\section*{Reduction factors of an orbital triplet with equal $e$ and $t_2$ coupling}

An orbital triplet coupled with equal strength to $e$ and $t_2$ vibrations of equal frequency has a continuous trough of potential minima. We show that at strong coupling its lowest level is an $L=1$ rotor state on this trough, with reduction factors $K(E)=K(T_2)=2/5$ and $K(T_1)=0$. We then derive a relation between the factors that holds at any coupling strength, find the leading corrections to the limit, and calculate stress splittings for a model of Fe$^{2+}$ in KMgF$_3$.

\subsection*{1. Premises and conventions}

The model rests on three premises.
\begin{enumerate}
\item The electronic states are those of one orbital triplet at a cubic site, with a real orthonormal basis $|x\rangle,|y\rangle,|z\rangle$. Spin does not enter the Hamiltonian.
\item The triplet interacts with one pair of $e$ modes and one set of three $t_2$ modes. All five are harmonic, with mass $M$ and frequency $\omega$.
\item The interaction is linear in the displacements, and both kinds of mode have the same coupling constant $k$ in the normalisation fixed below.
\end{enumerate}
Strong coupling means $k\gg1$; it is a further premise where it is named.

For a $T_2$ triplet the basis states transform as $yz$, $zx$, $xy$, and for a $T_1$ triplet as the components of an axial vector. The matrices of these two representations differ at most by a sign, which cancels in the transformation of an operator, so one treatment covers both.

An electronic operator is a $3\times3$ matrix. The nine independent matrices are the unit matrix (symmetry $A_1$), the three antisymmetric matrices $(l_a)_{bc}=-i\varepsilon_{abc}$ of an effective orbital angular momentum ($T_1$), and five real symmetric traceless matrices $U_i$. The pair of symmetry $E$ and one member of the $T_2$ set are
\begin{equation}
U_\theta=\frac12\begin{pmatrix}-1&0&0\\0&-1&0\\0&0&2\end{pmatrix},\quad
U_\epsilon=\frac{\sqrt3}{2}\begin{pmatrix}1&0&0\\0&-1&0\\0&0&0\end{pmatrix},\quad
U_\zeta=\frac{\sqrt3}{2}\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix}.
\label{eq:U}
\end{equation}
The other two, $U_\xi$ and $U_\eta$, have the entries of $U_\zeta$ in the $yz$ and $zx$ positions. Indices $a,b,c,d$ run over $x,y,z$, and $i,j$ over the five modes. The $U_i$ are an orthogonal basis of the symmetric traceless matrices, so their outer products add up to a multiple of the projector on that space:
\begin{equation}
\mathrm{Tr}\,U_iU_j=\tfrac32\delta_{ij},\qquad
\sum_i(U_i)_{ab}(U_i)_{cd}=\tfrac34(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})-\tfrac12\delta_{ab}\delta_{cd}.
\label{eq:complete}
\end{equation}

We measure the normal coordinates $X_i$ in units of $x_0=\sqrt{\hbar/M\omega}$, writing $q_i=X_i/x_0$ and $\rho^2=\sum_iq_i^2$. The Hamiltonian is
\begin{equation}
h=\frac{H}{\hbar\omega}=T+\tfrac12\rho^2-kQ,\qquad
T=-\frac12\sum_i\frac{\partial^2}{\partial q_i^2},\qquad
Q=\sum_iq_iU_i .
\label{eq:H}
\end{equation}
The signs of the coordinates are chosen so that $k>0$. A unit step along $q_\theta$ and a unit step along $q_\xi=q_\eta=q_\zeta$ both give a matrix $Q$ with largest eigenvalue 1. Equal coupling therefore means that tetragonal and trigonal distortions lower the energy by the same amount.

Let $\Psi_x,\Psi_y,\Psi_z$ be a normalised vibronic triplet that transforms like the electronic basis, and let $O$ be an electronic operator of symmetry $\Gamma$, independent of the $q_i$. Each of $A_1$, $E$, $T_1$, $T_2$ occurs once among the nine matrices. By the Wigner--Eckart theorem the matrix of $O$ in the vibronic triplet is then proportional to its electronic matrix:
\begin{equation}
\langle\Psi_a|O|\Psi_b\rangle=K(\Gamma)\,O_{ab}.
\label{eq:Kdef}
\end{equation}
This defines the reduction factor $K(\Gamma)$. Normalisation gives $K(A_1)=1$.

\subsection*{2. Rotational symmetry}

The five coordinates and the matrix $Q$ determine each other, and Eq.~\eqref{eq:complete} gives $\mathrm{Tr}\,Q^2=\tfrac32\rho^2$. For any rotation matrix $R$, the matrix $RQR^{\mathsf T}$ is again symmetric and traceless and has the same $\mathrm{Tr}\,Q^2$. The map $Q\to RQR^{\mathsf T}$ is thus an orthogonal transformation of the $q_i$, and it leaves $T$ and $\rho^2$ unchanged. Under it the five coordinates transform as a tensor of rank 2, like five $d$ orbitals; hence the name $d$-mode model.

A vibronic state is a three-component column $\Psi(Q)$. We define its rotation by
\begin{equation}
(\hat R\Psi)(Q)=R\,\Psi(R^{\mathsf T}QR).
\label{eq:rot}
\end{equation}
Since $R\,(R^{\mathsf T}QR)=QR$, this operation also commutes with multiplication by $Q$, and so with $h$. The levels therefore carry an angular momentum $J$ and are $(2J+1)$-fold degenerate.

Under these rotations the $l_a$ form one irreducible set of rank 1 and the five $U_i$ form one of rank 2. In a $J=1$ level the Wigner--Eckart theorem for the rotation group allows one factor for each set:
\begin{equation}
K(T_1)\equiv K_1,\qquad K(E)=K(T_2)\equiv K_2 .
\label{eq:K12}
\end{equation}
The equality of $K(E)$ and $K(T_2)$ thus holds at every $k$.

\subsection*{3. The trough}

The adiabatic potential sheets are the eigenvalues of $\tfrac12\rho^2-kQ$. This matrix is real and symmetric, so by the Rayleigh principle its lowest eigenvalue is the minimum of its expectation value over real unit vectors $\mathbf n$. Put $u_i=\mathbf n\cdot U_i\mathbf n$. Contracting Eq.~\eqref{eq:complete} with four factors of $\mathbf n$, and then with two, gives
\begin{equation}
\sum_iu_i^2=\tfrac32-\tfrac12=1,\qquad
\sum_iu_iU_i=\tfrac12\left(3\mathbf n\mathbf n^{\mathsf T}-1\right).
\label{eq:u}
\end{equation}
With the first of these we complete the square:
\begin{equation}
\tfrac12\rho^2-k\,\mathbf n\cdot Q\mathbf n=\tfrac12\sum_i(q_i-ku_i)^2-\tfrac12k^2 .
\end{equation}
The minimum is reached at $q_i=ku_i$, and its value $-k^2/2$ is the same for every $\mathbf n$. The minima thus form a two-dimensional trough,
\begin{equation}
Q_0(\mathbf n)=\frac k2\left(3\mathbf n\mathbf n^{\mathsf T}-1\right),\qquad
E_{\rm JT}=\tfrac12k^2\hbar\omega ,
\label{eq:trough}
\end{equation}
where the Jahn--Teller energy $E_{\rm JT}$ is its depth below the undistorted configuration.

The eigenvalues of $Q_0$ are $k$, with eigenvector $\mathbf n$, and $-k/2$ twice. At the point $Q_0(\mathbf n)$ the electronic ground state is therefore the column $\mathbf n$ itself, and the two upper sheets lie above it by
\begin{equation}
\Delta=\tfrac32k^2\hbar\omega=3E_{\rm JT}.
\label{eq:gap}
\end{equation}
Two unit vectors give the same $Q_0$ if and only if they are equal or opposite. The trough is a sphere with opposite points identified.

The energies of the three adiabatic sheets are plotted in units of $E_{\rm JT}$ against $q_\theta/k$, with the other four coordinates zero; in these units the curves are the same for every $k$. The sheets meet at the undistorted configuration, and the state $|z\rangle$ reaches the trough at $q_\theta=k$, where the degenerate pair $|x\rangle,|y\rangle$ lies $\Delta=3E_{\rm JT}$ above it. The shallower minimum of that pair at $q_\theta=-k/2$ is a minimum only along this cut and does not belong to the trough.

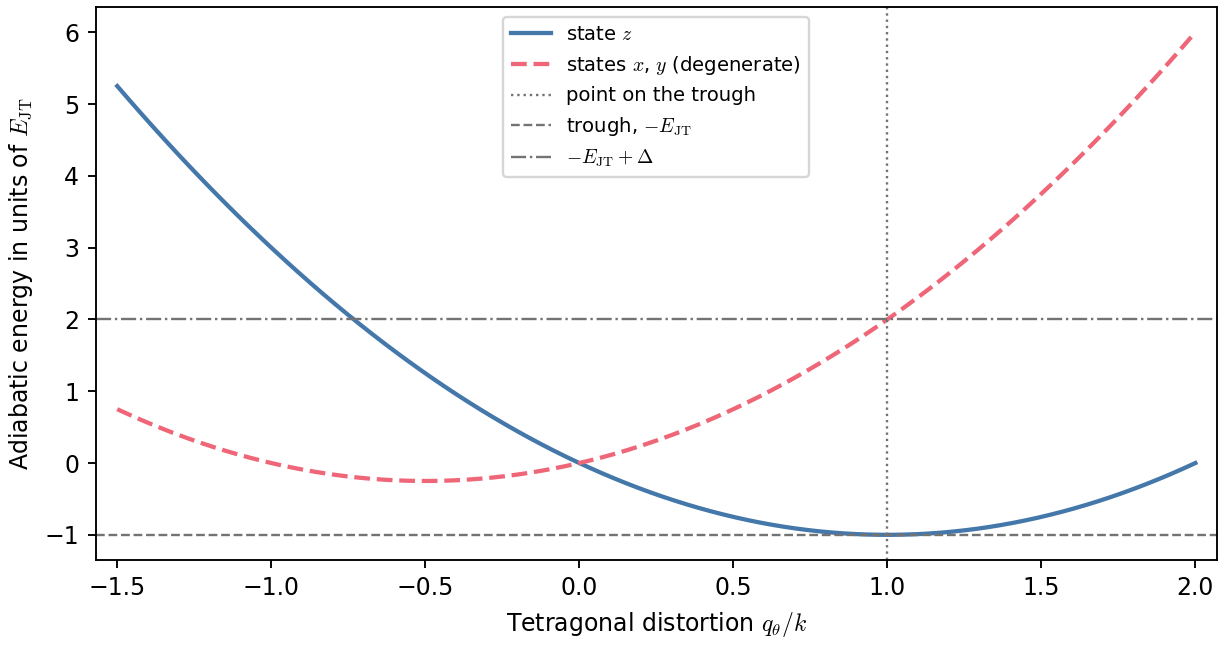

\subsection*{4. Motion on the trough}

\paragraph{Coordinates.} To separate motion along the trough from motion across it, we write $Q$ in its principal axes $\mathbf n_\mu$, with $\mu=1,2,3$ and $\lambda_1\ge\lambda_2\ge\lambda_3$:
\begin{equation}
Q=\sum_\mu\lambda_\mu P_\mu,\qquad P_\mu=\mathbf n_\mu\mathbf n_\mu^{\mathsf T},\qquad
\lambda_1=s,\qquad \lambda_{2,3}=-\tfrac12s\pm\tfrac{\sqrt3}{2}t .
\end{equation}
Here $0\le t\le\sqrt3\,s$ and $\rho^2=s^2+t^2$. The lowest sheet has the electronic state $\mathbf n=\mathbf n_1$ and the energy
\begin{equation}
W_1=\tfrac12\rho^2-k\lambda_1=\tfrac12(s-k)^2+\tfrac12t^2-\tfrac12k^2 ,
\label{eq:W1}
\end{equation}
so the trough is $s=k$, $t=0$.

Let $d\theta_{\mu\nu}=\mathbf n_\nu\cdot d\mathbf n_\mu$ be a small rotation of the axes in the $\mu\nu$ plane. In the principal frame $dQ$ has diagonal entries $d\lambda_\mu$ and off-diagonal entries $(\lambda_\mu-\lambda_\nu)\,d\theta_{\mu\nu}$. Hence
\begin{equation}
\sum_idq_i^2=\tfrac23\mathrm{Tr}\,(dQ)^2=ds^2+dt^2+\sum_{\mu<\nu}I_{\mu\nu}\,d\theta_{\mu\nu}^2,\qquad
I_{\mu\nu}=\tfrac43(\lambda_\mu-\lambda_\nu)^2 .
\label{eq:metric}
\end{equation}
The volume element is the uniform measure on orientations times $\sqrt{I_{12}I_{13}I_{23}}\,ds\,dt$, and the square root is proportional to $w=t(3s^2-t^2)$. The Laplace--Beltrami formula for this metric gives a vibrational term and the kinetic energy of a top with moments of inertia $I_{\mu\nu}$:
\begin{equation}
T=T_0+\sum_{\mu<\nu}\frac{\Lambda_{\mu\nu}^2}{2I_{\mu\nu}},\qquad
T_0=-\frac{1}{2w}\left(\partial_s\,w\,\partial_s+\partial_t\,w\,\partial_t\right),
\label{eq:T}
\end{equation}
where $\Lambda_{\mu\nu}=-i\,\partial/\partial\theta_{\mu\nu}$ generates the rotation of the axes in the $\mu\nu$ plane.

\paragraph{Strong coupling.} Now let $k\gg1$. The potential \eqref{eq:W1} confines $s-k$ and $t$ to values of order one. To leading order in $1/k$ we then have $w=3k^2t$ and $I_{12}=I_{13}=3k^2$, while $I_{23}=4t^2$.

The operators $T_0$ and $\Lambda_{23}$ leave $\mathbf n$ unchanged. The sheets are therefore connected through the terms in $\Lambda_{12}$ and $\Lambda_{13}$, whose coefficient is $1/(6k^2)$. The sheets are $3k^2/2$ apart, so for low rotational states the amplitude admixed from the upper sheets is of order $k^{-4}$. In the limit the state is a scalar function times the column $\mathbf n$, which is the Born--Oppenheimer form.

\paragraph{Vibrations across the trough.} A half turn about $\mathbf n$ leaves $Q$ unchanged, so $2\theta_{23}$ has period $2\pi$. The part $dt^2+t^2\,d(2\theta_{23})^2$ of the metric is that of a plane in polar coordinates. Together with $s-k$, this plane forms an isotropic three-dimensional oscillator of unit frequency in the potential \eqref{eq:W1}. Its ground state
\begin{equation}
\phi(s,t)\propto\exp\left\{-\tfrac12\left[(s-k)^2+t^2\right]\right\}
\end{equation}
has zero-point energy $\tfrac32\hbar\omega$ and does not depend on $\theta_{23}$. A vibrational quantum costs $\hbar\omega$, whereas rotational energies are of order $\hbar\omega/k^2$. The lowest states therefore have the form
\begin{equation}
\Psi=\phi(s,t)\,Y(\mathbf n)\,\mathbf n .
\label{eq:BO}
\end{equation}

\paragraph{Rotation along the trough.} On a function of $\mathbf n$ the generator $\Lambda_{23}$ gives zero, and $\Lambda_{12}^2+\Lambda_{13}^2$ acts as $\hat L^2=-\nabla^2$, with $\nabla$ the gradient on the unit sphere. Each component $n_a$ is a spherical harmonic of degree 1, so $\hat L^2n_a=2n_a$, and $\nabla Y\cdot\nabla n_a=(\nabla Y)_a$. The product rule gives
\begin{equation}
\frac{1}{6k^2}\hat L^2(Y\mathbf n)=\frac{1}{6k^2}\left[(\hat L^2Y+2Y)\,\mathbf n-2\nabla Y\right].
\label{eq:rotor}
\end{equation}
The vector $\nabla Y$ is perpendicular to $\mathbf n$. It is the non-adiabatic coupling to the upper sheets, and it drops out on projection onto $\mathbf n$. The term $2Y$ shifts all rotational levels equally. What remains is a rigid rotor, whose eigenfunctions are the spherical harmonics $Y_{Lm}$, with energies
\begin{equation}
E_L=E_c+BL(L+1),\qquad B=\frac{\hbar\omega}{6k^2}=\frac{(\hbar\omega)^2}{12E_{\rm JT}} .
\label{eq:EL}
\end{equation}
The constant $E_c=-E_{\rm JT}+\tfrac32\hbar\omega+O(\hbar\omega/k^2)$ collects the terms that do not depend on $L$. Under the rotation \eqref{eq:rot} the state \eqref{eq:BO} goes into $\phi\,Y(R^{\mathsf T}\mathbf n)\,\mathbf n$, so it transforms as $Y$ does and $J=L$.

\paragraph{The sign condition.} The vectors $\mathbf n$ and $-\mathbf n$ describe the same nuclear configuration, and $\Psi$ must be a single-valued function of $Q$. The electronic factor in Eq.~\eqref{eq:BO} changes sign between them: it acquires a Berry phase $\pi$ on the closed path in the trough that takes $\mathbf n$ to $-\mathbf n$. The nuclear factor must compensate, $Y(-\mathbf n)=-Y(\mathbf n)$. Since $Y_{Lm}$ has parity $(-1)^L$, the allowed values are
\begin{equation}
L=1,3,5,\dots
\end{equation}
The ground level is thus the triplet $L=1$, and the next level, $L=3$, lies $10B$ above it. In a real basis the ground states are
\begin{equation}
\Psi_a=\sqrt{\frac{3}{4\pi}}\;\phi(s,t)\,n_a\,\mathbf n ,\qquad a=x,y,z .
\label{eq:ground}
\end{equation}
They transform like $|x\rangle,|y\rangle,|z\rangle$, as Eq.~\eqref{eq:Kdef} requires. We normalise $\phi$ so that integration over the three vibrational coordinates leaves the plain integral $\int d\Omega$ over the whole sphere of $\mathbf n$.

\subsection*{5. Reduction factors in the strong-coupling limit}

An electronic operator acts on the column $\mathbf n$ and leaves $\phi$ and $n_a$ as factors. The vibrational integral gives unity, so
\begin{equation}
\langle\Psi_a|O|\Psi_b\rangle=\frac{3}{4\pi}\int d\Omega\;n_an_b\,(\mathbf n\cdot O\mathbf n)
=3\sum_{c,d}O_{cd}\,\overline{n_an_bn_cn_d},
\label{eq:me}
\end{equation}
where the bar is the average over the sphere. This average is an isotropic tensor symmetric in all four indices, so it is a multiple of the sum of the three products of Kronecker deltas. Setting $a=b$ and $c=d$ and summing turns the average into 1 and that sum into $9+3+3=15$. Therefore
\begin{equation}
\overline{n_an_bn_cn_d}=\tfrac1{15}\left(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}\right),
\end{equation}
and Eq.~\eqref{eq:me} becomes
\begin{equation}
\langle\Psi_a|O|\Psi_b\rangle=\tfrac15\left(\delta_{ab}\,\mathrm{Tr}\,O+O_{ab}+O_{ba}\right).
\label{eq:master}
\end{equation}
For the unit matrix the right side is $\delta_{ab}$, which confirms the normalisation. For a symmetric traceless matrix it is $\tfrac25O_{ab}$, and for an antisymmetric matrix it vanishes. Comparison with Eq.~\eqref{eq:Kdef} gives the result
\begin{equation}
\boxed{K(E)=K(T_2)=\tfrac25,\qquad K(T_1)=0\qquad(k\to\infty).}
\label{eq:result}
\end{equation}

The factor $K(T_1)$ vanishes because the electronic state is real, so that $\mathbf n\cdot l_a\mathbf n=0$ at every point of the trough. A perturbation linear in the $l_a$, such as an orbital Zeeman term, thus causes no first-order splitting in this limit. The factor $K(E)$ survives because the density $n_z^2$ of the state $\Psi_z$ favours distortions along $z$. With $u_\theta=(3n_z^2-1)/2$, $\overline{n_z^2}=1/3$ and $\overline{n_z^4}=1/5$, its value is $\tfrac32\left(\tfrac35-\tfrac13\right)=\tfrac25$.

\subsection*{6. A relation valid at any coupling}

We now drop the premise $k\gg1$ and consider any $J=1$ level. Since $h$ is real, its three states can be chosen real. We collect them as the columns of a matrix $\psi(Q)$, with $\psi_{ba}=(\Psi_a)_b$. That they transform like the electronic basis under Eq.~\eqref{eq:rot} means
\begin{equation}
\psi(RQR^{\mathsf T})=R\,\psi(Q)\,R^{\mathsf T}.
\label{eq:cov}
\end{equation}
A half turn about any principal axis leaves $Q$ unchanged, so $\psi(Q)$ commutes with all three half turns. It is therefore diagonal in the principal frame, and by Eq.~\eqref{eq:cov} its diagonal entries do not depend on the orientation of that frame:
\begin{equation}
\psi=\sum_\mu f_\mu(s,t)\,P_\mu .
\label{eq:psi}
\end{equation}
The function $f_\mu$ is the amplitude on sheet $\mu$. The states \eqref{eq:ground} are the case $f_2=f_3=0$.

Because $\psi$ is symmetric, Eq.~\eqref{eq:Kdef} takes the matrix form
\begin{equation}
\int d^5q\;\psi\,O\,\psi=K(\Gamma)\,O .
\label{eq:Kmat}
\end{equation}
For $O=1$ its trace gives $\int d^5q\,\mathrm{Tr}\,\psi^2=3$. We define the overlap between the amplitudes on different sheets,
\begin{equation}
G=\int d^5q\left[(\mathrm{Tr}\,\psi)^2-\mathrm{Tr}\,\psi^2\right]=2\int d^5q\,(f_1f_2+f_1f_3+f_2f_3).
\label{eq:G}
\end{equation}
The contraction of two Levi-Civita symbols, and Eq.~\eqref{eq:complete}, give for any symmetric $\psi$
\begin{equation}
\begin{aligned}
\sum_a\mathrm{Tr}\,(l_a\psi\,l_a\psi)&=(\mathrm{Tr}\,\psi)^2-\mathrm{Tr}\,\psi^2,\\
\sum_i\mathrm{Tr}\,(U_i\psi\,U_i\psi)&=\tfrac34(\mathrm{Tr}\,\psi)^2+\tfrac14\mathrm{Tr}\,\psi^2 .
\end{aligned}
\label{eq:traces}
\end{equation}
We multiply Eq.~\eqref{eq:Kmat} by $O$, take the trace, and sum first over $O=l_a$ and then over $O=U_i$. With $\sum_a\mathrm{Tr}\,l_a^2=6$ and $\sum_i\mathrm{Tr}\,U_i^2=15/2$ we find
\begin{equation}
6K_1=G,\qquad \tfrac{15}{2}K_2=3+\tfrac34G .
\label{eq:KG}
\end{equation}
Eliminating $G$ gives
\begin{equation}
K(E)=K(T_2)=\tfrac25+\tfrac35K(T_1).
\label{eq:relation}
\end{equation}
In the ground level at $k=0$ the three $f_\mu$ are the same normalised Gaussian, so $G=6$ and all factors equal 1. For a state confined to one sheet $G=0$, and Eq.~\eqref{eq:result} follows again, whatever the shape of the vibrational function. Any departure from the values $2/5$ and $0$ therefore requires amplitude on more than one sheet.

\subsection*{7. Approach to the limit}

To find $G$ at large $k$ we insert Eq.~\eqref{eq:psi} into the Schr\"odinger equation. A rotation in the $\mu\nu$ plane leaves $P_\mu+P_\nu$ and the third projector fixed, while $P_\mu-P_\nu$ varies with twice the rotation angle. Thus $\Lambda_{\mu\nu}^2$ multiplies the part $\tfrac12(f_\mu-f_\nu)(P_\mu-P_\nu)$ of $\psi$ by 4 and removes the rest. With Eq.~\eqref{eq:T} and the eigenvalue $\mathcal E$ of $h$, the coefficient of $P_\mu$ gives
\begin{equation}
\left(T_0+\tfrac12\rho^2-k\lambda_\mu-\mathcal E\right)f_\mu+\frac34\sum_{\nu\ne\mu}\frac{f_\mu-f_\nu}{(\lambda_\mu-\lambda_\nu)^2}=0 .
\label{eq:coupled}
\end{equation}
We add the equations for $\mu=2$ and $\mu=3$, whereupon the terms in $(\lambda_2-\lambda_3)^{-2}$ cancel. Writing $g_\mu=\lambda_1-\lambda_\mu$, we obtain
\begin{equation}
(T_0+W_1-\mathcal E)(f_2+f_3)+\sum_{\mu=2,3}\left(kg_\mu+\frac{3}{4g_\mu^2}\right)f_\mu=\sum_{\mu=2,3}\frac{3f_1}{4g_\mu^2}.
\end{equation}
In the ground level at $k\gg1$ the source on the right is concentrated within a distance of order one from the trough. On such functions $T_0+W_1-\mathcal E$ is of order one, and there $g_\mu=3k/2+O(1)$. The term $kg_\mu$ therefore dominates the left side, and to leading order
\begin{equation}
\tfrac32k^2(f_2+f_3)=\frac{2f_1}{3k^2},\qquad f_2+f_3=\frac{4}{9k^4}\,f_1 .
\end{equation}
The product $f_2f_3$ in Eq.~\eqref{eq:G} is of order $k^{-8}$, and $\int d^5q\,f_1^2=3$ to leading order. Hence $G\simeq8/(3k^4)$, and Eq.~\eqref{eq:KG} gives the leading terms as $k\to\infty$:
\begin{equation}
K(T_1)\simeq\frac{4}{9k^4}=\left(\frac{\hbar\omega}{\Delta}\right)^2,\qquad
K(E)=K(T_2)\simeq\frac25+\frac{4}{15k^4}.
\label{eq:approach}
\end{equation}
All three factors approach their limits from above, as the inverse square of $E_{\rm JT}/\hbar\omega$.

\subsection*{8. Numerical illustration: a model of Fe$^{2+}$ in KMgF$_3$ under stress}

We model the centre as a high-spin $d^6$ ion on a Mg site, with six fluorine neighbours on the cube axes at a distance $r_0$ of half the lattice constant. Five electrons of parallel spin occupy the five $d$ orbitals and the sixth occupies one of the three $t_{2g}$ orbitals, which gives the orbital triplet of a $^5T_{2g}$ term. We impose premises 1--3, so the splittings below are those of the orbital model without spin--orbit coupling.

Let $D_{ab}$ be the $b$ component of the displacement of the neighbour on the $+a$ axis minus that of the neighbour on the $-a$ axis. The normalised modes of the octahedron, each with the mass $M$ of one fluorine atom, are
\begin{equation}
X_\theta=\frac{2D_{zz}-D_{xx}-D_{yy}}{\sqrt{12}},\qquad
X_\epsilon=\frac{D_{xx}-D_{yy}}{2},\qquad
X_\zeta=\frac{D_{xy}+D_{yx}}{2},
\end{equation}
with $X_\xi$ and $X_\eta$ obtained from $X_\zeta$ by cyclic permutation.

We assume that under stress the centres of the harmonic wells follow the homogeneous strain tensor $e_{ab}$ of the host. Then $D_{ab}=2r_0e_{ab}$, and the centres move to
\begin{equation}
\bar X_\theta=\frac{r_0}{\sqrt3}(2e_{zz}-e_{xx}-e_{yy}),\qquad
\bar X_\epsilon=r_0(e_{xx}-e_{yy}),\qquad
\bar X_\zeta=2r_0e_{xy}.
\end{equation}
Measuring the coordinates from the new centres restores Eq.~\eqref{eq:H} and leaves the purely electronic perturbation
\begin{equation}
\delta H=-V\sum_i\bar X_iU_i,\qquad V=\frac{k\hbar\omega}{x_0}.
\end{equation}
To first order, its matrix in the ground triplet is this electronic matrix multiplied by $K(E)$ or $K(T_2)$.

A uniaxial stress of magnitude $\sigma$ along $[001]$ gives $e_{xx}=e_{yy}$ and $|e_{zz}-e_{xx}|=\sigma/(C_{11}-C_{12})$ by Hooke's law for a cubic crystal. The eigenvalues of $U_\theta$ are $1,-\tfrac12,-\tfrac12$, so the triplet splits into a singlet and a doublet separated by $\tfrac32K(E)V|\bar X_\theta|$.

The same stress along $[111]$ has all components of magnitude $\sigma/3$. It gives equal diagonal strains and three equal shear strains of magnitude $\sigma/(6C_{44})$. The eigenvalues of $U_\xi+U_\eta+U_\zeta$ are $\sqrt3,-\sqrt3/2,-\sqrt3/2$, so the separation is $\tfrac{3\sqrt3}{2}K(T_2)V|\bar X_\zeta|$. The two splittings are therefore
\begin{equation}
\delta_{001}=K(E)\,\frac{\sqrt3\,Vr_0\,\sigma}{C_{11}-C_{12}},\qquad
\delta_{111}=K(T_2)\,\frac{\sqrt3\,Vr_0\,\sigma}{2C_{44}} .
\label{eq:split}
\end{equation}

For the host we use compiled values (Vaitheeswaran 2007): a room-temperature lattice constant of 3.9897~\AA, and $C_{11}=138$~GPa, $C_{12}=43.6$~GPa, $C_{44}=49.83$~GPa. We take $M=19$~amu and $\sigma=10$~MPa. The vibrational quantum $\hbar\omega=30$~meV and the depth $E_{\rm JT}=150$~meV are assumed parameters, chosen to place the model at strong coupling. The results that rest on them belong to the model and not to the real centre.

These inputs give $k=3.16$, $r_0=1.995$~\AA, $x_0=0.0856$~\AA\ and $V=1.11$~eV/\AA. By Eq.~\eqref{eq:gap} the upper sheets lie $\Delta=450$~meV above the trough. Equation~\eqref{eq:EL} gives $B=0.500$~meV, which puts the $L=3$ level 5~meV above the ground triplet. Equation~\eqref{eq:split} yields the following splittings, first with the bare electronic matrix and then with the strong-coupling limit \eqref{eq:result}.

\begin{center}
\begin{tabular}{lcc}
\hline
Stress axis & $K=1$ & $K=2/5$\\
\hline
$[001]$ & 0.405 meV & 0.162 meV\\
$[111]$ & 0.384 meV & 0.154 meV\\
\hline
\end{tabular}
\end{center}

Even the unreduced splittings are less than a tenth of the distance to the $L=3$ level, so the perturbation is small against the level spacing, as the first-order treatment requires. Because $K(E)=K(T_2)$, the reduction factor cancels from the ratio of the two splittings, together with $V$ and $r_0$. The equal-coupling model thus gives
\begin{equation}
\frac{\delta_{111}}{\delta_{001}}=\frac{C_{11}-C_{12}}{2C_{44}}=0.947,
\end{equation}
independently of the assumed values of $\hbar\omega$ and $E_{\rm JT}$.
\end{document}